Dear colleague,

Your tensile film, silicon with 1 percent of its sites taken by carbon on Si(001), has a flat surface that is unstable to long corrugations and stable to short ones. Surface diffusion then picks a fastest wavelength. Below I derive the law, take each parameter to its limits, and put in numbers.

## Premises and dimensions

Film and substrate form one coherent, isotropic, linear elastic solid with Young's modulus $E$ and Poisson ratio $\nu$. Their interface is flat. The film carries an equal biaxial misfit strain $\varepsilon$ (tension positive), so its stress is $s=E\varepsilon/(1-\nu)$. The surface energy per area $\gamma$ depends on neither orientation nor strain, and the composition stays uniform. The surface is $z=h=a\cos kx$ about its mean height, with the solid below it, $ka\ll1$, and troughs that stay inside the film.

The quantities $s$, $E$, $\nu$ and $\gamma$ allow a critical wavenumber of the form $k_c=(s/\gamma)\,F(s/E,\nu)$. The energy released by a corrugation is quadratic in $s$ in linear elasticity, so $F$ is proportional to $s/E$ and

$$k_c=C(\nu)\,\frac{s^2}{E\gamma}.$$

Dimensions leave $C(\nu)$ and the shape of the growth law open.

## The dispersion relation

A traction-free surface requires, to first order at $z=0$, that the added stresses obey $\delta\sigma_{xz}=s\,h'$ and $\delta\sigma_{zz}=0$. The Airy function

$$\phi=-s\,a\,z\,e^{kz}\cos kx$$

meets both conditions, with $\sigma_{xx}=\phi_{zz}$, $\sigma_{zz}=\phi_{xx}$, $\sigma_{xz}=-\phi_{xz}$. It is biharmonic and decays into the solid. At the surface it gives

$$\delta\sigma_{xx}=-2ks\,h .$$

Crests relax and troughs are loaded further. The film thickness does not enter, because film and substrate share their moduli and the added field is driven by the surface tractions alone.

The corrugation adds no strain along $y$, so $\delta\varepsilon_{xx}=(1-\nu^2)\,\delta\sigma_{xx}/E$. The elastic energy density at the surface changes by

$$\delta w=s\,\delta\varepsilon_{xx}=-\frac{2(1-\nu^2)s^2}{E}\,k\,h .$$

With atomic volume $\Omega$, the chemical potential changes by $\delta\mu=\Omega(\delta w-\gamma h'')$. Let $n$ be the areal density of mobile adatoms and $D$ their diffusivity, both uniform. The surface flux is $J=-(Dn/k_BT)\,\partial_x\mu$, and conservation gives $\partial_t h=-\Omega\,\partial_xJ$. A uniform deposition flux moves the mean height and drops out. With $M=Dn\Omega^2/(k_BT)$, the amplitude grows as $e^{rt}$, where

$$r=M\gamma\,(k_ck^3-k^4),\qquad k_c=\frac{2(1-\nu^2)s^2}{E\gamma}.$$

Hence $C(\nu)=2(1-\nu^2)$. Since $k_c$ contains $s^2$, tension and compression of equal size give the same rate.

Setting $dr/dk=0$ at $k>0$ gives $3k_c=4k$, so the fastest mode and its rate are

$$k_m=\tfrac34k_c,\qquad r_m=\tfrac{27}{256}\,M\gamma k_c^4 .$$

## Limits of each parameter

For a coherent film the strain is the natural control. Define

$$U=\frac{2(1-\nu^2)s^2}{E}=2E\varepsilon^2\,\frac{1+\nu}{1-\nu},\qquad r=M(Uk^3-\gamma k^4),\qquad k_c=U/\gamma .$$

One term drives and the other smooths. Each row below varies one parameter and holds the others fixed. The bracket contains the full correction, since $r$ has two terms.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $k$ | $MUk^3(1-k/k_c)$ | $-M\gamma k^4(1-k_c/k)$ | $k_c=U/\gamma$ |
| $\varepsilon$ | $-M\gamma k^4(1-\varepsilon^2/\varepsilon_k^2)$ | $MUk^3(1-\varepsilon_k^2/\varepsilon^2)$ | $\varepsilon_k=\sqrt{\dfrac{\gamma k(1-\nu)}{2E(1+\nu)}}$ |
| $\gamma$ | $MUk^3(1-\gamma/\gamma_k)$ | $-M\gamma k^4(1-\gamma_k/\gamma)$ | $\gamma_k=U/k$ |
| $E$ | $-M\gamma k^4(1-E/E_k)$ | $MUk^3(1-E_k/E)$ | $E_k=\dfrac{\gamma k(1-\nu)}{2\varepsilon^2(1+\nu)}$ |

At each crossover $r=0$.

The Poisson ratio enters through $(1+\nu)/(1-\nu)$. To first order this is $1+2\nu$ near $\nu=0$ and $3-8(\tfrac12-\nu)$ near $\nu=\tfrac12$. The two lines meet at $\nu=\tfrac13$.

The mobility $M$ multiplies every rate and moves no wavelength. The same holds for $D$, $n$ and $\Omega$, and for temperature as long as $E$, $\nu$, $\gamma$ and $\varepsilon$ are held fixed.

At the fastest mode the scaling is steeper:

$$\lambda_m=\frac{8\pi\gamma}{3U}\propto\frac{\gamma}{E\varepsilon^2},\qquad r_m=\frac{27}{256}\,\frac{MU^4}{\gamma^3}\propto\frac{M E^4\varepsilon^8}{\gamma^3}.$$

Doubling the strain cuts the wavelength to a quarter and raises the rate by $2^8$.

## Deposition time

Let a further thickness $H$ be deposited at speed $V$ once the film covers the initial corrugation. The fastest mode is then multiplied by $e^N$, with $N=r_mH/V$. For small $N$ the gain is $1+N+N^2/2$ to second order. For large $N$ the added amplitude, in units of the initial one, is $e^N(1-e^{-N})$. The crossover $N=1$ lies at the thickness $H_1=V/r_m$ or, at fixed $H$ and $V$, at the strain

$$\varepsilon_1=\varepsilon N^{-1/8}.$$

## Numbers for your film

I give film and substrate the moduli of bulk silicon, $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018). The isotropic model uses their Voigt averages

$$B=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,$$

with $E=9BG/(3B+G)$ and $\nu=(3B-2G)/(6B+2G)$. This gives $E=$ 166 GPa and $\nu=$ 0.218, on the small side of the meeting point $\tfrac13$.

I assume a misfit strain of 0.4 percent and a surface energy of 1 J/m². The model then gives:

- film stress: 0.847 GPa
- critical wavelength $2\pi/k_c$: 761 nm
- fastest wavelength $\lambda_m$: 1.01 µm

The correction to the $k^3$ law is one tenth at a wavelength of 7.61 µm. The correction to the $k^4$ law is one tenth at 76.1 nm.

For the clock, take 900 K and assume $D=$ 10⁻⁷ cm²/s, $n=$ 10¹² cm⁻² and $\Omega=$ 0.02 nm³. The fastest mode then needs $1/r_m=$ 6.34 × 10⁵ s to grow by a factor $e$.

Which corrugations grow on your film, and how strongly is the fastest one favoured? The plot shows $r/r_m$, from which $M$ cancels, against wavelength for the moduli above, a misfit strain of 0.4 percent and a surface energy of 1 J/m². The rate changes sign at 0.761 µm and peaks at 1.01 µm, then falls off gradually towards long wavelengths, while on the short side growth soon gives way to rapid decay.

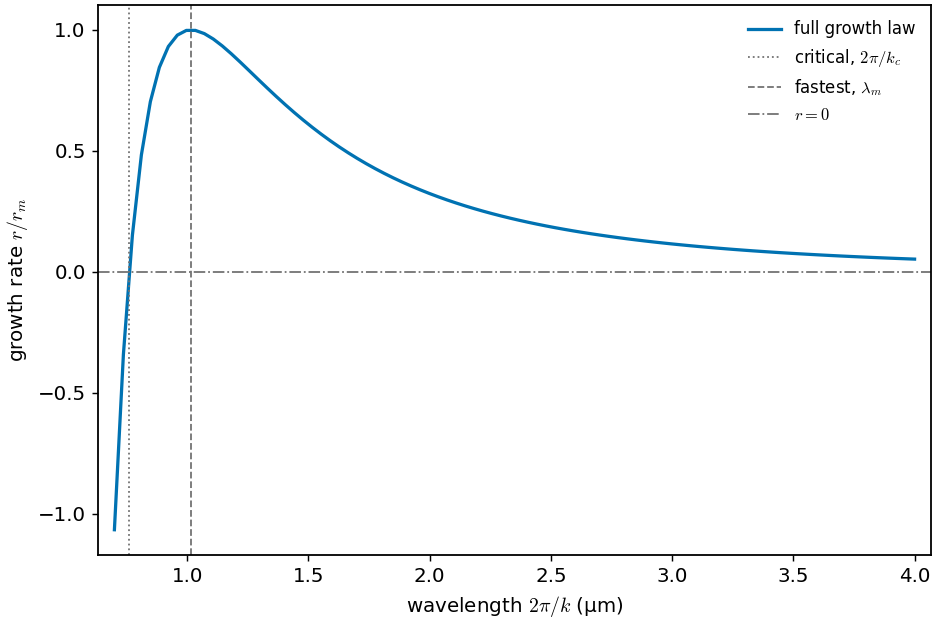

Suppose you deposit 100 nm at 0.1 nm/s. Then $N=$ 0.00158, and the amplitude rises by 0.158 percent. The crossover thickness is $H_1=$ 63.4 µm. At your thickness and speed, the crossover strain is $\varepsilon_1=$ 0.896 percent. In this model your film therefore lies on the slow side: its surface is unstable, but the deposition ends before the instability has grown by a factor $e$.

A test is to pattern the film surface with a corrugation of wavelength 500 nm. Its crossover strain is $\varepsilon_k=$ 0.494 percent, above the assumed misfit, so the corrugation should decay, with time constant 3.63 × 10⁴ s. At the assumed strain, the other two crossovers for this corrugation are $\gamma_k=$ 0.657 J/m² and $E_k=$ 252 GPa. A pattern longer than the critical wavelength should grow instead, and the wavelength at which decay turns into growth measures $U/\gamma$ without any knowledge of $M$.